Dear colleague,

A titanium target runs at constant N₂ flow Q₁, and an O₂ pulse poisons it. Together with the state the pulse leaves, the hysteresis curve for N₂ alone gives sufficient conditions for recovery and for lasting poisoning once the oxygen is gone. That curve has a lower fold at flow Q_L and an upper fold at Q_U. The result derived below has three parts.

(a) If Q₁ < Q_L, the target returns to metal after any pulse.
(b) If Q_L < Q₁ < Q_U, and the pulse leaves the chamber beyond a threshold state, the target stays poisoned. Its oxide is replaced by nitride.
(c) Between the folds, a pulse that stops short of the threshold lets the target return to metal, if oxide and nitride are sputtered at equal rates.

1. Premises

Time t = 0 is the moment from which no oxygen is left in the gas. The ion flux j (ions per area and time) on the target area At is constant. The sputtered material lands on a collector of area Ac. Both surfaces have N sites per area.

On the target, θ₁ is the nitride fraction, θ₂ the oxide fraction, and s = θ₁ + θ₂. On the collector, c is the total compound fraction. An ion removes Ym metal atoms from bare metal, clears Y₁ sites on nitride, and clears Y₂ sites on oxide. A cleared site is metal. I take Y₂ ≤ Y₁.

N₂ is well mixed at temperature T in volume V and is pumped at speed W. Its impingement flux is F = n v̄/4, where n is the number density, v̄ = √(8kT/(πm)) and m is the molecular mass. A molecule that strikes metal reacts with probability α and nitrides two sites. It does not react with compound.

A metal atom landing on the collector turns the site it hits into metal. Sputtered compound lands intact and is taken to leave the metal fraction of the collector unchanged.

2. Balances

Counting sites and molecules gives

N dθ₁/dt = 2αF(1 − s) − jY₁θ₁
N dθ₂/dt = −jY₂θ₂
N dc/dt = 2αF(1 − c) − (At/Ac) jYm(1 − s)c
V dn/dt = Q₁ − Wn − αF[At(1 − s) + Ac(1 − c)]

Here Q₁ is in molecules per time. Define the scaled quantities

u = 2αF/(jY₁), τ = jY₁t/N, q = 2Q₁/(jY₁At),
r = Ac/At, y = Ym/Y₁, z = Y₂/Y₁,
P = 4W/(αv̄At), μ = 4VjY₁/(αv̄AtN).

Add the two target equations and use θ₁ = s − θ₂. The system becomes

ds/dτ = u(1 − s) − s + (1 − z)θ₂   (1)
dc/dτ = u(1 − c) − (y/r)(1 − s)c   (2)
μ du/dτ = q − uK, K = P + (1 − s) + r(1 − c)   (3)

with θ₂ = θ₂(0) exp(−zτ). The oxide thus enters through one term, which is non-negative because z ≤ 1, and which decays to zero.

The signs matter for what follows. A larger u raises the right sides of (1) and (2). A larger s raises the right side of (2). A larger s or c lowers K and so raises the right side of (3). Each variable therefore pushes the others in its own direction.

3. The hysteresis curve of N₂ alone

Set θ₂ = 0 and all rates to zero. Equations (1) and (2) give

s = S(u) = u/(1 + u)
c = C(u) = ru(1 + u)/[ru(1 + u) + y]

Both functions increase with u. Inserting them in (3) gives the flow that sustains u:

q = G(u) = Pu + u/(1 + u) + ryu/[ru(1 + u) + y]   (4)

The three terms are pumping, uptake by the target and uptake by the collector.

Folds are points where G′ = 0. With D = ru(1 + u) + y, differentiation gives

G′(u) = P + 1/(1 + u)² + ry(y − ru²)/D²

Multiplying by the positive factor (1 + u)²D² yields a polynomial a₀ + a₁u + … + a₆u⁶ with

a₀ = (1 + P + r)y²
a₁ = 2y[(1 + P)r + Py + ry]
a₂ = (1 + P)r² + (2 + 6P)ry + (P + r)y² − r²y
a₃ = 2[(1 + 2P)r² + 3Pry − r²y]
a₄ = (1 + 6P)r² + 2Pry − r²y
a₅ = 4Pr²
a₆ = Pr²

The coefficients a₀, a₁, a₅ and a₆ are positive. More than two sign changes would need a₂ < 0, a₃ > 0 and a₄ < 0. But a₄ − a₃/2 = Pr(4r − y), so the last two conditions require y > 4r, while a₂ < 0 requires ry² < r²y, that is y < r. These contradict each other. By Descartes' rule of signs, G′ has at most two positive zeros.

Suppose there are two distinct zeros, ua < ub. Since G′ is positive at u = 0 and at large u, G rises up to ua, falls to ub and then rises again. The folds are

q_U = G(ua), q_L = G(ub), with Q = q jY₁At/2   (5)

For q_L < q < q_U there are three steady states, u₁ < u₂ < u₃: metallic, middle and poisoned. For q < q_L a single one remains, u₁ on the metallic branch.

The middle state is unstable. The Jacobian of (1)–(3) without oxide, taken at a steady state, has determinant

−(1 + u)[u + y/(r(1 + u))]G′(u)/μ

At u₂ we have G′ < 0, so this determinant is positive. A real 3 × 3 matrix with positive determinant has a positive real eigenvalue.

4. Where any trajectory can end

The fractions s and c stay between 0 and 1, and (3) gives μ du/dτ ≤ q − Pu, so u is bounded. Let u⁺, s⁺, c⁺ be the upper limits (lim sup) of the variables at late times, and u⁻, s⁻, c⁻ the lower limits (lim inf).

The fluctuation lemma says that a bounded, continuously differentiable function has a sequence of times tending to infinity along which it approaches its upper limit while its derivative tends to zero. The same holds for the lower limit.

Apply it to s⁺ in (1). The oxide term has vanished and u is at most u⁺ in the limit, so 0 ≤ u⁺(1 − s⁺) − s⁺, which means s⁺ ≤ S(u⁺). The same step in (2), with s at most s⁺, gives c⁺ ≤ C(u⁺). In (3), K is then at least its value at S(u⁺), C(u⁺), so 0 ≤ q − G(u⁺). The lower limits obey the reversed inequalities. Hence

G(u⁺) ≤ q ≤ G(u⁻)   (6)

This holds for every pulse.

5. Below the lower fold

Let q < q_L. Then G(u) > q for every u > u₁, and G(u) < q for every u < u₁. From (6), u⁺ ≤ u₁ and u⁻ ≥ u₁. So u tends to u₁, and the bounds on s and c carry them to S(u₁) and C(u₁). The target returns to metal even from full oxide coverage. This proves (a).

6. Between the folds

Let q_L < q < q_U, and let the pulse leave the chamber beyond the middle state in all three variables:

u(0) > u₂, s(0) > S(u₂), c(0) > C(u₂)   (7)

By continuity there is a value U between u₂ and u₃ for which u(0) > U, s(0) > S(U) and c(0) > C(U). Consider the region u ≥ U, s ≥ S(U), c ≥ C(U), and check its three faces.

On u = U: μ du/dτ ≥ q − G(U) > 0, because G < q between u₂ and u₃.
On s = S(U): ds/dτ ≥ U[1 − S(U)] − S(U) = 0, because the oxide term is non-negative.
On c = C(U): dc/dτ ≥ U[1 − C(U)] − (y/r)[1 − S(U)]C(U) = 0.

No face lets the trajectory out (Nagumo's theorem for smooth rates), so u⁻ ≥ U > u₂. Now (6) demands G(u⁻) ≥ q, and beyond u₂ this holds from u₃ upward, so u⁻ ≥ u₃. It also demands G(u⁺) ≤ q, so u⁺ ≤ u₃. Hence u tends to u₃ and s to S(u₃). Since θ₂ tends to zero, the final poisoning is nitride. This proves (b).

For (c), set Y₂ = Y₁, so that the oxide term in (1) is absent. Let all three inequalities in (7) be reversed. Choose U between u₁ and u₂, close enough to u₂ that the starting state lies below it. There G(U) > q, and the same face check with reversed signs confines the trajectory to u ≤ U. Then (6) gives u → u₁, the metallic state.

The threshold (7) includes the collector and the N₂ pressure as well as the target. Bare metal on the collector takes up nitrogen and lowers the flux available to nitride the target as the oxide leaves.

7. Illustration: Ti in N₂ after an O₂ pulse

Take N₂ (mass 28 amu) at 300 K. The following are assumed model parameters: ion current 3 A, At = 100 cm², Ac = 2000 cm², W = 0.05 m³/s, α = 0.5, Ym = 0.5, Y₁ = 0.05 and Y₂ = 0.02. The results therefore belong to this model. One sccm is one cubic centimetre per minute of ideal gas at 273.15 K and 1 atm. V and N set the time course and do not enter the folds.

These inputs give r = 20, y = 10 and P = 0.0840. The zeros of G′ are ua = 0.806 and ub = 9.26, and (5) gives

Q_L = 2.77 sccm, Q_U = 4.85 sccm.

First case: Q₁ = 4 sccm, between the folds. Before the pulse the target is in its metallic state, with a nitride fraction of 0.252. The threshold state has target coverage 0.681, collector coverage 0.931 and N₂ pressure 6.96 mPa.

Let the pulse leave an assumed target coverage of 0.95, all of it oxide, an assumed collector coverage of 0.98 and an assumed N₂ pressure of 20 mPa. All three exceed the threshold. The target is trapped: it ends with a nitride fraction of 0.968 at an N₂ pressure of 98.4 mPa.

Second case: Q₁ = 2 sccm, below the lower fold, with the same state left by the pulse. The target returns to metal and ends with a nitride fraction of 0.101.

To free the trapped target in this model while holding N₂ constant, set its flow below 2.77 sccm and wait for the metallic state. The flow can then be raised slowly back to 4 sccm along the metallic branch, because that value lies below Q_U.

The steady-state curve rises to a maximum at Q_U, falls to a minimum at Q_L and then rises again; it shows the N₂ flow against the nitride fraction of the target without oxygen, with the ion current held at 3 A, the pumping speed at 0.05 m³/s and the other parameters as above. The line at 4 sccm meets it in the metallic, middle and poisoned states, while the line at 2 sccm meets it only on the metallic branch.

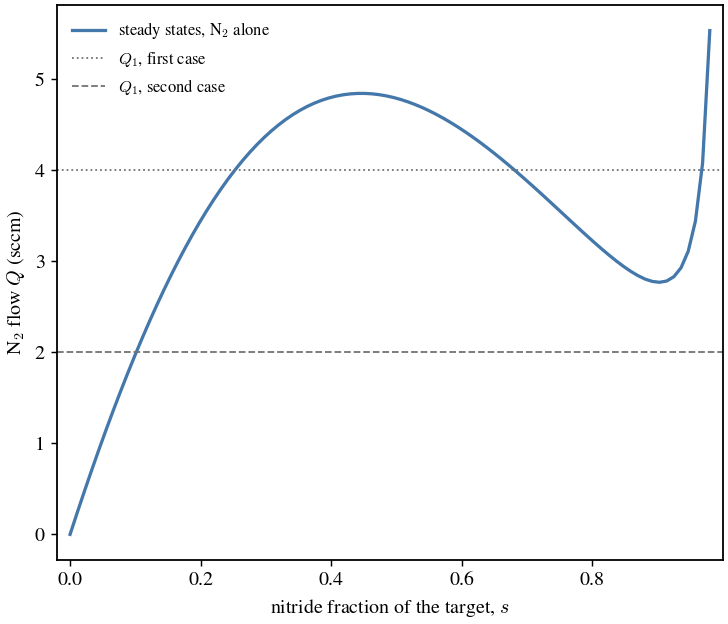

